# Phonon pseudo-angular momentum and its conservation

## The rotation eigenvalue of a mode

**Student:** A crystal is not invariant under arbitrary rotations, so the argument that conserves angular momentum does not apply. What is left to conserve?

**Lecturer:** The eigenvalue of the rotation that survives. We need four premises.

1. The crystal is a layer, periodic in the $xy$ plane. Atoms of mass $M_\kappa$ sit at $\mathbf r=\mathbf n+\boldsymbol\tau_\kappa$, where $\mathbf n$ is a lattice vector and $\kappa$ numbers the sublattices. Crystal wave vectors lie in the plane.
2. The rotation $\mathsf R$ by $2\pi/3$, counterclockwise about the $z$ axis through the origin, is a symmetry of the crystal and of the full Hamiltonian of electrons, lattice and light.
3. $\mathsf R$ maps each sublattice onto itself, so every atom lies on a threefold axis.
4. The phonons are the normal modes of a stable harmonic lattice with real force constants.

I write $w^x$ for $e^{2\pi i x/3}$. The sign $\equiv$ means equality modulo 3 for labels, and modulo a reciprocal lattice vector for wave vectors. A mode is a complex field

$$\mathbf u(\mathbf r)=\mathbf v_\kappa\,e^{i\mathbf k\cdot\mathbf r},\tag{1}$$

and the physical displacement is $\mathrm{Re}[\mathbf u\,e^{-i\Omega t}]$ with $\Omega>0$. Rotations are active: they carry the pattern to the rotated sites and turn each displacement vector,

$$(\hat C\mathbf u)(\mathbf r)=\mathsf R\,\mathbf u(\mathsf R^{-1}\mathbf r).\tag{2}$$

**Student:** Why should a normal mode be an eigenfunction of $\hat C$? The rotation turns the wave vector too.

**Lecturer:** First we show that $\hat C$ commutes with the dynamics. The modes solve $\hat D\mathbf u=\Omega^2\mathbf u$, where

$$(\hat D\mathbf u)(\mathbf r)=\frac1{M_\kappa}\sum_{\mathbf r'}\Phi(\mathbf r,\mathbf r')\,\mathbf u(\mathbf r').$$

By premise 2 the force constants obey $\Phi(\mathsf R\mathbf r,\mathsf R\mathbf r')=\mathsf R\,\Phi(\mathbf r,\mathbf r')\,\mathsf R^{-1}$. Substituting $\mathbf r'=\mathsf R^{-1}\mathbf r''$ in the sum gives

$$(\hat C\hat D\mathbf u)(\mathbf r)=\frac1{M_\kappa}\sum_{\mathbf r''}\Phi(\mathbf r,\mathbf r'')\,\mathsf R\,\mathbf u(\mathsf R^{-1}\mathbf r'')=(\hat D\hat C\mathbf u)(\mathbf r).$$

Now your objection. Since $\mathbf k\cdot\mathsf R^{-1}\mathbf r=(\mathsf R\mathbf k)\cdot\mathbf r$, the rotated mode has wave vector $\mathsf R\mathbf k$. We therefore restrict ourselves to *invariant* wave vectors, for which

$$\mathsf R\mathbf k=\mathbf k+\mathbf G\tag{3}$$

with $\mathbf G$ a reciprocal lattice vector. At such a point $\hat C$ maps the space of modes into itself. In the mass-weighted scalar product $\hat D$ is Hermitian and $\hat C$ is unitary, so they have a common eigenbasis. Because $\hat C^3=1$, the eigenvalues of $\hat C$ are cube roots of unity:

$$\hat C\mathbf u=w^{-l}\,\mathbf u,\qquad l\in\{0,+1,-1\}.\tag{4}$$

The label $l$ is the **pseudo-angular momentum**. A nondegenerate mode obeys (4) automatically, and in a degenerate set we choose the basis that does.

## Spin and orbital parts

**Student:** Then $l$ just tells me which way the atoms circle.

**Lecturer:** That is one of two contributions, because (2) acts on the vector and on its argument. For the vector, use the basis

$$\mathbf e_{\pm1}=\frac{\hat{\mathbf x}\pm i\hat{\mathbf y}}{\sqrt2},\qquad \mathbf e_0=\hat{\mathbf z}.$$

A rotation by $\theta$ sends $\hat{\mathbf x}\pm i\hat{\mathbf y}$ to $(\cos\theta\mp i\sin\theta)(\hat{\mathbf x}\pm i\hat{\mathbf y})$ and leaves $\hat{\mathbf z}$ alone. Hence $\mathsf R\,\mathbf e_s=w^{-s}\mathbf e_s$. Call $s$ the spin part. With our time factor, $s=+1$ is counterclockwise motion, $s=-1$ is clockwise motion, and $s=0$ is oscillation along the axis.

For the argument, (3) and $e^{i\mathbf G\cdot\mathbf n}=1$ give

$$e^{i\mathbf k\cdot\mathsf R^{-1}\mathbf r}=e^{i(\mathbf k+\mathbf G)\cdot\mathbf r}=e^{i\mathbf G\cdot\boldsymbol\tau_\kappa}\,e^{i\mathbf k\cdot\mathbf r}.$$

The extra factor is the same for all atoms of a sublattice. By premise 3 the site $\mathsf R^{-1}\mathbf r$ belongs to that same sublattice, so three rotations produce the cube of the factor, which must be 1. This defines the orbital part $o_\kappa$:

$$e^{i\mathbf G\cdot\boldsymbol\tau_\kappa}=w^{-o_\kappa}.\tag{5}$$

**Student:** But $o_\kappa$ can differ between sublattices, and so can $s$. How can the whole mode have one label?

**Lecturer:** The single label constrains the motion. Expand $\mathbf v_\kappa=\sum_s v_{\kappa s}\mathbf e_s$. We have just found that $\hat C$ multiplies each coefficient by $w^{-(s+o_\kappa)}$. Equation (4) then reads

$$\left(w^{-(s+o_\kappa)}-w^{-l}\right)v_{\kappa s}=0$$

for every $\kappa$ and $s$. A nonzero coefficient requires

$$\boxed{\,l\equiv s_\kappa+o_\kappa\quad\text{on every moving sublattice.}\,}\tag{6}$$

The three values of $s$ are distinct modulo 3, so for a given $l$ each sublattice has one permitted value $s_\kappa$. It circles in one sense, circles in the other, or oscillates along $z$, as (6) dictates. It may also stay at rest, and then it places no condition on $l$.

**Student:** Circling atoms carry mechanical angular momentum. Is that not $\hbar l$?

**Lecturer:** Compute it. An atom with amplitude $v\,\mathbf e_{\pm1}$ runs on a circle of radius $|v|/\sqrt2$, so its angular momentum about its rest position is $\pm M_\kappa\Omega|v|^2/2$. Axial motion contributes nothing along $z$. The energy per cell is twice the mean kinetic energy, namely $\tfrac12\Omega^2\sum_\kappa M_\kappa|\mathbf v_\kappa|^2$. Scaling the total energy to one quantum $\hbar\Omega$ gives

$$J_z=\hbar\sum_\kappa s_\kappa\,\rho_\kappa,\qquad \rho_\kappa=\frac{M_\kappa|\mathbf v_\kappa|^2}{\sum_{\kappa'}M_{\kappa'}|\mathbf v_{\kappa'}|^2}.\tag{7}$$

This is a weighted mean of the spin parts. The weights depend on masses and force constants, and the orbital part does not appear. The label $l$ is an integer fixed by symmetry, so the two are different quantities.

**Student:** A preferred sense of circling still seems to violate time reversal.

**Lecturer:** The force constants are real, so $\mathbf u^*$ is a mode of the same frequency at $-\mathbf k$. Conjugating (4) shows that it has the label $-l$. Time reversal thus pairs $(\mathbf k,l)$ with $(-\mathbf k,-l)$. When $-\mathbf k$ is not equivalent to $\mathbf k$, the partner lies at another point of the zone, and no degeneracy is forced at $\mathbf k$ itself.

At $\mathbf k=0$ all orbital parts vanish and the partners share a wave vector. There the modes with $l=\pm1$ form degenerate pairs, called E modes. Those with $l=0$ are called A modes.

## The conservation law

**Student:** So far we have classified classical waves. Why should the labels add in a quantum process?

**Lecturer:** Write the displacement operator in terms of suitably normalised modes $\nu$,

$$\hat{\mathbf u}(\mathbf r)=\sum_\nu\left[\mathbf u_\nu(\mathbf r)\,b_\nu+\mathbf u_\nu^*(\mathbf r)\,b_\nu^\dagger\right].$$

The unitary operator $U$ that rotates states must rotate the mean displacement according to (2). Thus $U^{-1}\hat{\mathbf u}\,U=\hat C\hat{\mathbf u}$, and likewise for the momenta. For a mode obeying (4), comparing coefficients gives $U^{-1}bU=w^{-l}b$. The adjoint is $U^{-1}b^\dagger U=w^{l}b^\dagger$, which rearranges to

$$U\,b^\dagger U^{-1}=w^{-l}\,b^\dagger.\tag{8}$$

Creating the phonon multiplies the rotation eigenvalue of a state by $w^{-l}$. Eigenvalues multiply, so labels add.

Take the light to travel along $+z$ or $-z$, with polarisation $\mathbf e_\sigma$ and $\sigma=\pm1$. Its spatial phase depends on $z$ alone and is unchanged by $\mathsf R$. The same argument gives (8) for the photon with $\sigma$ in place of $l$. Note that $\sigma$ refers to the fixed $z$ axis, whichever way the light travels.

**Student:** Electrons spoil that. A spinor changes sign under a full turn, so its eigenvalues are not cube roots of unity.

**Lecturer:** They belong to the double group. On a one-electron spinor $U^3=-1$, so a Bloch state at an invariant wave vector can be chosen with eigenvalue $w^{-j}$, where $j$ is half an odd integer, defined modulo 3. This holds with spin–orbit coupling included, since it rests on premise 2.

As an example, build the state from orbitals on sublattice $\kappa$ with azimuthal factor $e^{i\mu\varphi}$ and spin projection $m_s$. The orbital gives $w^{-\mu}$, the spinor gives $w^{-m_s}$, and the Bloch phase gives (5). Therefore

$$j\equiv\mu+m_s+o_\kappa.\tag{9}$$

We treat electron and hole as independent particles in such Bloch states. Moving an electron from a valence state $v$ to a conduction state $c$ multiplies the eigenvalue by $w^{-(j_c-j_v)}$. The difference $j_c-j_v$ is an integer, so the double-group sign cancels.

**Student:** A process involving both a photon and a phonon passes through intermediate states, and the real Hamiltonian has anharmonic terms. Must I check all of those?

**Lecturer:** One argument covers them. Build the initial and final states from a rotation-invariant ground state by adding quanta at invariant wave vectors. Let $L_i$ and $L_f$ be the sums of their labels. The evolution operator $T=e^{-iHt/\hbar}$ commutes with $U$ because the full Hamiltonian $H$ does. Then

$$\langle f|T|i\rangle=\langle f|U^{-1}TU|i\rangle=w^{L_f-L_i}\,\langle f|T|i\rangle.$$

The amplitude vanishes unless

$$L_f\equiv L_i.\tag{10}$$

No expansion in the coupling was made. The same argument with lattice translations in place of $U$ conserves the total in-plane wave vector, up to a reciprocal lattice vector.

Now let a photon $\sigma$ be absorbed and create a pair, while a phonon $(\mathbf k,l)$ is absorbed or emitted. If the phonon is absorbed, $L_i=\sigma+l$ and $L_f=j_c-j_v$. If it is emitted, $L_i=\sigma$ and $L_f=j_c-j_v+l$. Hence

$$\boxed{\,j_c-j_v\equiv\sigma\pm l,\qquad \mathbf k_c-\mathbf k_v\equiv\pm\mathbf k,\,}\tag{11}$$

with the upper sign for phonon absorption and the lower for phonon emission. If instead a pair recombines and emits both the photon and the phonon, then $L_i=j_c-j_v$ and $L_f=\sigma+l$, so

$$j_c-j_v\equiv\sigma+l,\qquad \mathbf k_c-\mathbf k_v\equiv\mathbf k.\tag{12}$$

These are necessary conditions. They do not fix the size of an amplitude that they permit.

**Student:** The orbital part (5) depends on the origin, and a cell contains several threefold axes. If I pick another axis, do I get another selection rule?

**Lecturer:** You get other labels and the same rule. For an axis through $\mathbf t$, replace $\boldsymbol\tau_\kappa$ by $\boldsymbol\tau_\kappa-\mathbf t$ in (5). Every eigenvalue at $\mathbf k$ is then multiplied by

$$e^{-i\mathbf G\cdot\mathbf t}=e^{i\mathbf k\cdot(\mathbf t-\mathsf R^{-1}\mathbf t)}.$$

The vector $\mathbf t-\mathsf R^{-1}\mathbf t$ is a lattice vector, because rotating about one axis and back about the other is a translation that preserves the crystal. A state with several quanta acquires this factor with its total wave vector in place of $\mathbf k$. The initial and final totals differ by a reciprocal lattice vector, so their factors are equal and cancel from (10). You must use one axis for all the labels.

## Raman backscattering

**Student:** What does the law say when no pair is left at the end?

**Lecturer:** Take one-phonon Stokes scattering with both beams along the axis. The electrons return to their ground state. Neither photon has an in-plane wave vector, so the phonon has $\mathbf k=0$, and (10) becomes

$$\sigma_{\rm in}-\sigma_{\rm out}\equiv l.\tag{13}$$

The left side is $0$, $+2$ or $-2$. An A mode requires $\sigma_{\rm out}=\sigma_{\rm in}$. An E mode requires $\sigma_{\rm out}=-\sigma_{\rm in}$: the change from $+1$ to $-1$ emits the partner with $l=-1$, and the opposite change emits the partner with $l=+1$.

**Student:** Then the light loses two units while the phonon gains minus one. Three units are missing.

**Lecturer:** The phase in the proof of (10) is then $w^{-3}=1$, so the amplitude need not vanish. A threefold symmetry does not distinguish angular momenta that differ by $3\hbar$.

**Student:** So A modes keep the helicity and E modes flip it?

**Lecturer:** That is correct for $\sigma$, the sense of rotation about the fixed axis. Helicity defined as the projection on the direction of travel equals $\sigma$ for light moving along $+z$ and $-\sigma$ for light moving along $-z$. Backscattering reverses the direction of travel, so the two descriptions read as follows.

| Phonon emitted | $\sigma_{\rm in}\to\sigma_{\rm out}$ | Sense about fixed $z$ | Projection on direction of travel |
|---|---|---|---|
| A, $l=0$ | $\pm1\to\pm1$ | kept | reversed |
| E, $l=-1$ | $+1\to-1$ | reversed | kept |
| E, $l=+1$ | $-1\to+1$ | reversed | kept |

## Illustration: a model WSe₂ layer at K

**Student:** At zero wave vector the orbital part did nothing. Show me a case where it matters.

**Lecturer:** Take a model WSe₂ layer with lattice vectors $\mathbf a_1=a(1,0)$ and $\mathbf a_2=a(1/2,\sqrt3/2)$. For $a$ we adopt 3.282 Å, the compiled value for bulk 2H-WSe₂ listed in arXiv:1605.07067. Assume that W sits at the origin and the two Se atoms at $\boldsymbol\tau\pm\eta a\hat{\mathbf z}$, with $\boldsymbol\tau=(a/\sqrt3)\hat{\mathbf y}$ and an assumed height ratio $\eta$ = 0.5.

The zone corner $\mathbf K=(4\pi/3a)\hat{\mathbf x}$ has length 1.28 Å⁻¹. For it,

$$\mathbf G=\mathsf R\mathbf K-\mathbf K=\frac{2\pi}{a}\left(-1,\frac1{\sqrt3}\right).$$

The products $\mathbf G\cdot\mathbf a_1=-2\pi$ and $\mathbf G\cdot\mathbf a_2=0$ confirm that $\mathbf K$ is invariant. Since $\mathbf G\cdot\boldsymbol\tau=2\pi/3$, equation (5) gives $o_{\rm Se}=-1$, while $o_{\rm W}=0$. By (6),

$$s_{\rm W}\equiv l,\qquad s_{\rm Se}\equiv l+1.$$

For the electrons, assume a conduction electron at $-\mathbf K$ in a W orbital with $\mu=0$, and an empty valence state at $+\mathbf K$ in a W orbital with $\mu=2$. Let both have $m_s=1/2$ and orbitals even under $z\to-z$. Equation (9) gives $j_c-j_v\equiv-2\equiv1$. The phonon emitted on recombination has wave vector $-2\mathbf K\equiv\mathbf K$, since $3\mathbf K$ is a reciprocal lattice vector. Equation (12) now reads

$$\sigma\equiv1-l.$$

So $l=0$ goes with $\sigma=+1$, and $l=-1$ goes with $\sigma=-1$. The label $l=+1$ would need $\sigma\equiv0$, which light along the axis cannot supply.

**Student:** Three atoms have nine modes. Which of them take part?

**Lecturer:** The model also has the mirror symmetry $z\to-z$. Take the light field as uniform across the layer, so that it couples to the in-plane dipole, which is even. The pair is even too, so the argument that gave (10) requires an even phonon. In an even mode W moves in the plane, and the two Se atoms have equal in-plane and opposite axial displacements. That leaves five modes. For $l=0$, W would have to move along $z$, so it rests and there is one mode. The labels $l=\pm1$ have two modes each.

For the frequencies, assume central springs of stiffness $f$ = 150 N/m on the six W–Se bonds of a cell. Assume also springs of stiffness $g$ = 20 N/m between like nearest neighbours within each atomic plane. The masses are $M$ = 183.84 amu for W and $m$ = 78.971 amu for Se.

Let W have amplitude $X\mathbf e_{s_{\rm W}}$ and the upper Se atom $Y\mathbf e_{s_{\rm Se}}$. The bond joining them has direction $\hat{\mathbf b}=(0,2,\sqrt3)/\sqrt7$. Since $\mathbf K\cdot\boldsymbol\tau=0$, its extension is $p_{\rm Se}Y-p_{\rm W}X$, where $p=\hat{\mathbf b}\cdot\mathbf e_s$. Here $|p|^2=2/7$ for circling and $|p|^2=3/7$ for axial motion. Rotation and mirror symmetry give the other five bonds extensions of the same modulus.

Each atom also contributes three in-plane springs per cell, along $\mathbf d=\mathbf a_1,\ \mathsf R\mathbf a_1,\ \mathsf R^2\mathbf a_1$. Each of these has $|e^{i\mathbf K\cdot\mathbf d}-1|^2=3$ and $|\hat{\mathbf d}\cdot\mathbf e_s|^2=s^2/2$. Summing stiffness times squared extension, the values of $\Omega^2$ are the stationary values of

$$\frac{6f\,|p_{\rm Se}Y-p_{\rm W}X|^2+\tfrac92g\left(s_{\rm W}^2|X|^2+2s_{\rm Se}^2|Y|^2\right)}{M|X|^2+2m|Y|^2}.$$

In the variables $\sqrt M\,X$ and $\sqrt{2m}\,Y$ this is a Hermitian $2\times2$ eigenvalue problem. Its diagonal elements and the modulus of its off-diagonal element are

$$D_{\rm W}=\frac{6f|p_{\rm W}|^2+\tfrac92g\,s_{\rm W}^2}{M},\qquad D_{\rm Se}=\frac{3f|p_{\rm Se}|^2+\tfrac92g\,s_{\rm Se}^2}{m},\qquad \Delta=\frac{6f\,|p_{\rm W}p_{\rm Se}|}{\sqrt{2Mm}}.$$

With $S=\sqrt{(D_{\rm W}-D_{\rm Se})^2/4+\Delta^2}$, the eigenvalues and the W weights for $l=\pm1$ are

$$\Omega^2=\frac{D_{\rm W}+D_{\rm Se}}2\pm S,\qquad \rho_{\rm W}=\frac12\pm\frac{D_{\rm W}-D_{\rm Se}}{4S},$$

where the upper sign belongs to the higher mode. For $l=0$ we have $X=0$, so $\Omega^2=D_{\rm Se}$ and $\rho_{\rm W}=0$. Equation (7) gives $J_z/\hbar=s_{\rm W}\rho_{\rm W}+s_{\rm Se}(1-\rho_{\rm W})$. The model's five even modes at $\mathbf K$, labelled about the W axis, are these.

| $l$ | $s_{\rm W}$ | $s_{\rm Se}$ | $\hbar\Omega$ (meV) | $J_z/\hbar$ | Photon along the axis |
|---|---|---|---|---|---|
| $-1$ | $-1$ | $0$ | 8.8 | -0.57 | $\sigma=-1$ |
| $+1$ | $+1$ | $-1$ | 14.0 | 0.28 | forbidden |
| $0$ | at rest | $+1$ | 26.9 | 1 | $\sigma=+1$ |
| $+1$ | $+1$ | $-1$ | 31.9 | -0.28 | forbidden |
| $-1$ | $-1$ | $0$ | 32.4 | -0.43 | $\sigma=-1$ |

**Student:** The middle mode carries a full $\hbar$ of mechanical angular momentum and yet has $l=0$. And the two forbidden modes have opposite $J_z$.

**Lecturer:** In the middle mode the orbital part $-1$ cancels the spin part $+1$ of the circling Se atoms. The two forbidden modes share $l=+1$, and it is $l$ that enters (12). By energy conservation the photon lies $\hbar\Omega$ below the energy of the pair. Along the axis the model therefore permits three one-phonon emission lines: one with $\sigma=+1$, lying 26.9 meV below the pair energy, and two with $\sigma=-1$, lying 8.8 meV and 32.4 meV below it.

The in-plane stiffness $g$ is varied in the plot, which shows $J_z/\hbar$ for the five even modes at $\mathbf K$ with the masses and $f$ = 150 N/m held fixed. The $l=0$ mode stays at $J_z=\hbar$, while the other four values change continuously: those of the $l=+1$ modes remain opposite, and those of the $l=-1$ modes always add to $-\hbar$. Along each curve the label $l$, and with it the selection rule, stays the same.

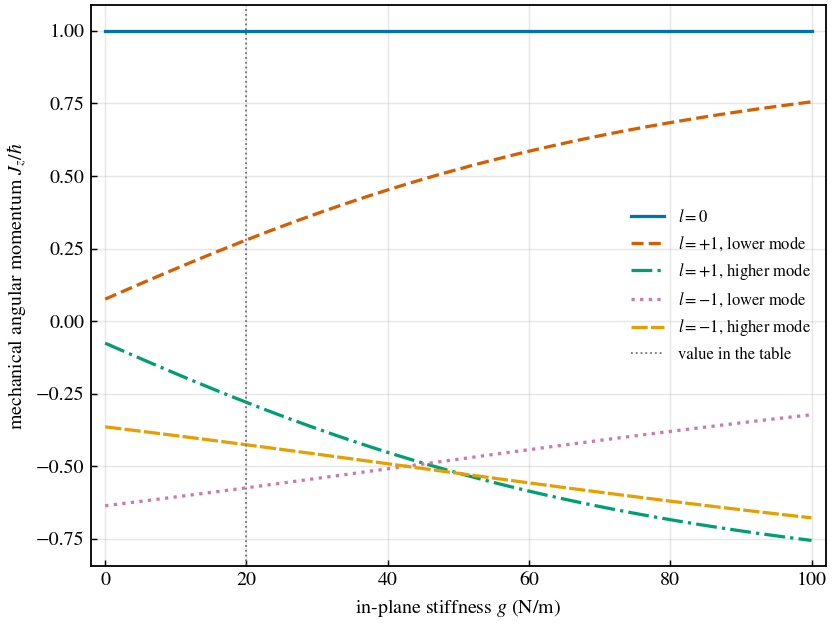

